Two functions that hold a gain-guided mode

Student: The gain of a stripe laser is highest under the stripe, and the carriers that supply it lower the refractive index there. An index dip pushes light outwards. I don't see how there can be a confined mode.

Lecturer: Let's build the smallest model that can decide it. Take a scalar field E(x) exp(iβz − iωt) with Re β > 0. It obeys

E″ + [k₀² ε(x) − β²] E = 0,  ε(x) = ε(0) − a²x²,

where k₀ = 2π/λ, a = aᵣ + i aᵢ, and the parabola holds for all x. With this time factor, gain means Im ε < 0. A mode has to be square integrable in x.

Student: That is a differential equation with infinitely many degrees of freedom. Where is the small model?

Lecturer: Write E = p(x) G(x) with G = exp(−κx²/2), and put λ′ = k₀²ε(0) − β². The equation becomes LE = λ′E with L = −d²/dx² + k₀²a²x². Since G″ = (κ²x² − κ)G,

L(pG) = [−p″ + 2κx p′ + κp + (k₀²a² − κ²) x² p] G.

Choose κ = k₀a and the last term drops out. What remains never raises the degree of p. So the two functions G and x²G form a closed space: L sends each of them back into it.

Student: So you truncate.

Lecturer: Nothing is cut off. For p = A + Bx² the action of L on the pair (A, B) is the matrix

[ κ  −2 ]
[ 0  5κ ]

Its eigenvalues are κ and 5κ. The first eigenvector is (1, 0). For the second, the upper row asks for κA − 2B = 5κA, so B = −2κA, and A = −2 gives p = 4κx² − 2. The two modes are

u₀ = exp(−k₀a x²/2),  β₀² = k₀²ε(0) − k₀a,
u₂ = (4k₀a x² − 2) exp(−k₀a x²/2),  β₂² = k₀²ε(0) − 5k₀a.

They solve the full differential equation, not a projected version of it.

Student: They solve it for either sign of a. Half of those solutions blow up.

Lecturer: Right, and that is where confinement gets decided. |u₀|² = exp(−k₀aᵣx²), so we need aᵣ > 0. The profile fixes a², and a² has two square roots of opposite sign. Their real parts satisfy

aᵣ² = (|a²| + Re a²)/2.

This is positive unless a² is zero or a negative real number. In every other case one of the two roots has aᵣ > 0, and we take that one.

Student: An index dip means Re a² < 0. That is your forbidden case.

Lecturer: It is forbidden if Im a² = 0 as well. Any curvature of the gain makes Im a² nonzero, and then |a²| > −Re a². The index dip makes aᵣ smaller but can't make it vanish.

Student: Then put in a laser. I want a strong dip.

Lecturer: Let n = Re β₀/k₀ be the index of the fundamental mode, and define the local power gain by g(x) = −k₀ Im ε(x)/n. Let it be g(x) = g₀ − g₂x², with g₂ = g₀/w², so the gain changes to absorption at |x| = w. The antiguiding factor α is the ratio of the carrier-induced change in Re ε to that in Im ε. With a uniform real background,

ε(x) = constant − (α + i) n g(x)/k₀,

and comparison of the x² terms gives

a² = −(α + i) n g₂/k₀.

Write s = √(1 + α²). The root with aᵣ > 0 is

aᵣ = √[(s − α) n g₂/(2k₀)],  aᵢ = −√[(s + α) n g₂/(2k₀)].

Student: And the numbers?

Lecturer: For a model of an InGaAsP stripe laser I assume α = 5, a vacuum wavelength of 1550 nm, n = 3.4, g₀ = 200 cm⁻¹ and w = 10 µm. All results are those of this model. They are

aᵣ = 0.00288 µm⁻¹,  aᵢ = −0.0291 µm⁻¹.

The intensity has a full width at half maximum of 2√[ln 2/(k₀aᵣ)] = 15.4 µm. So the mode is confined, with the index lowest at its centre.

Student: Confined on paper. The dip still bends light outwards. Where does that light go?

Lecturer: Outwards. Part of it is absorbed beyond |x| = w, and the rest feeds the growth of the outer parts of the mode along z. The lateral flux is proportional to Im(E* ∂E/∂x) = −k₀aᵢ x|E|². Since aᵢ < 0, it points away from the axis on both sides. To get the balance, multiply the wave equation by E* and integrate. The term with E″ becomes −∫|E′|²dx, which is real, so the imaginary part reads

Im β₀² = k₀² ⟨Im ε⟩,

where ⟨ ⟩ is the average weighted with |E|². The modal power gain is Γ = −2 Im β₀, so the left side is −k₀nΓ. The right side is −k₀n⟨g⟩. Hence Γ = ⟨g⟩. With ⟨x²⟩ = 1/(2k₀aᵣ) and 2aᵣaᵢ = −n g₂/k₀,

Γ = g₀ − g₂/(2k₀aᵣ) = g₀ − |aᵢ|/n.

In the model this is 114 cm⁻¹, against 200 cm⁻¹ on the axis. The difference is the price of confinement by gain.

Student: Does the second mode survive that price?

Lecturer: Not here. From β₂² = β₀² − 4k₀a, the same definition of modal gain gives −2 Im β₂ = −228 cm⁻¹. The negative sign means that u₂ decays along z while u₀ grows.

Student: If light flows outwards, the wavefronts can't be flat.

Lecturer: They aren't. The phase of the fundamental is Re β₀ z − k₀aᵢx²/2. The front through the origin is therefore

z = aᵢx²/(2n),

a parabola whose radius of curvature at the vertex satisfies |R| = n/|aᵢ|. Here |R| = 117 µm. Because aᵢ < 0, the edges lag behind the centre.

Student: Now the astigmatism factor. I have seen K = |a|/aᵣ, and I'd like to know what it measures before I believe it.

Lecturer: Define it by

K = (∫|u₀|²dx)² / |∫u₀²dx|².

The two Gaussian integrals are √[π/(k₀aᵣ)] and √(π/(k₀a)), so K = |a|/aᵣ. With our a,

K = √[2s(s + α)].

For α = 0, which is pure gain guiding, s = 1 and K = √2. For α = 5 the formula gives 10.148, and direct numerical integration of the mode gives 10.148.

Student: That's the value. I asked for the meaning.

Lecturer: Take a field f = c₀u₀ + c₂u₂. The product u₀u₂ is the derivative of −2x exp(−k₀a x²), so ∫u₀u₂dx = 0, with no complex conjugate. This gives

c₀ = ∫u₀f dx / ∫u₀²dx.

Use the same formula to define c₀ for any square-integrable f. Now ask how large the power in the u₀ part can be, relative to the power in f:

|c₀|² ∫|u₀|²dx / ∫|f|²dx ≤ K.

This is the Cauchy–Schwarz inequality, and equality holds for f proportional to u₀*.

Student: A part with more power than the whole? That breaks energy conservation.

Lecturer: It would if the powers of the modes added up. They don't, because u₀ and u₂ aren't orthogonal in the sense that counts power. Using the moments of |u₀|², the squared normalized overlap is

|∫u₀*u₂dx|² / (∫|u₀|²dx ∫|u₂|²dx) = (K² − 1)/(3K² − 1).

In the model this is 0.331. The cross term in ∫|f|²dx can be negative, and it cancels the surplus.

Student: Then I have you. I can do the maximization inside your two-function space. The part of u₀ orthogonal to u₂ has a fraction 1 − (K² − 1)/(3K² − 1) of its power, so the largest ratio is

K₍₂₎ = (3K² − 1)/(2K²) = 3/2 − 1/(2K²).

That stays below 3/2 for every α. You claim 10.1. Your small model contradicts your general statement.

Lecturer: Your algebra is right, and the value is 1.50. But you have answered a different question: the best f made of u₀ and u₂. The bound K is reached by f = u₀*, whose Gaussian exponent contains a* in place of a. For aᵢ ≠ 0 that function is not a polynomial of degree two times G, so it lies outside the two-function space. The model holds the modes exactly. It doesn't hold every field that can feed them.

Student: So which parts of the general statement does the model reproduce?

Lecturer: The shape and propagation constant of two modes, and for the fundamental also the confinement, the wavefront radius and K, since those are properties of u₀ itself. To reach the other modes, enlarge the space. On a single power,

L(xᵐG) = [(2m + 1)κ xᵐ − m(m − 1) xᵐ⁻²] G.

The matrix is triangular for any highest degree, with the distinct eigenvalues (2m + 1)κ. The eigenpolynomial of degree m obeys

p″ − 2κx p′ + 2mκ p = 0,

which is Hermite's equation in the variable √κ x. Hence

uₘ = Hₘ(√(k₀a) x) exp(−k₀a x²/2),  βₘ² = k₀²ε(0) − (2m + 1)k₀a.

Our pair is m = 0 and m = 2.

Student: One last objection. Perhaps the antiguiding does nothing, and the gain would give the same mode without it.

Lecturer: Set α = 0 and keep λ, n, g₀ and w. Then aᵣ = |aᵢ| = √[n g₂/(2k₀)], and we can compare.

Pure gain guiding, α = 0:
  intensity width 8.64 µm
  wavefront radius 371 µm
  modal gain 173 cm⁻¹
  K = √2 = 1.41

With antiguiding, α = 5:
  intensity width 15.4 µm
  wavefront radius 117 µm
  modal gain 114 cm⁻¹
  K = 10.1

Student: So the dip makes the mode wider, its fronts more curved and its gain lower, and it raises K.

Lecturer: And it leaves aᵣ positive. That answers your first question: with this gain profile the index dip weakens the confinement, but it can't remove it at any finite α, because s > α.

α varies along the horizontal axis of the plot, and the curve gives the intensity width of the fundamental mode, with λ = 1550 nm, n = 3.4, g₀ = 200 cm⁻¹ and w = 10 µm held fixed. The mode widens steadily as the index dip gets stronger, but over the whole range shown its width stays finite and below the 20 µm over which there is gain.

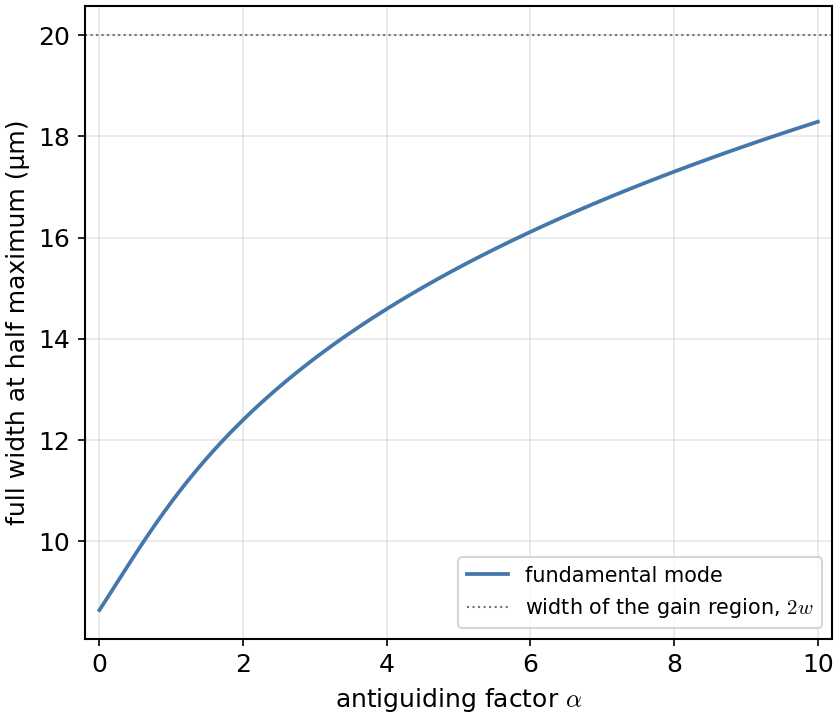

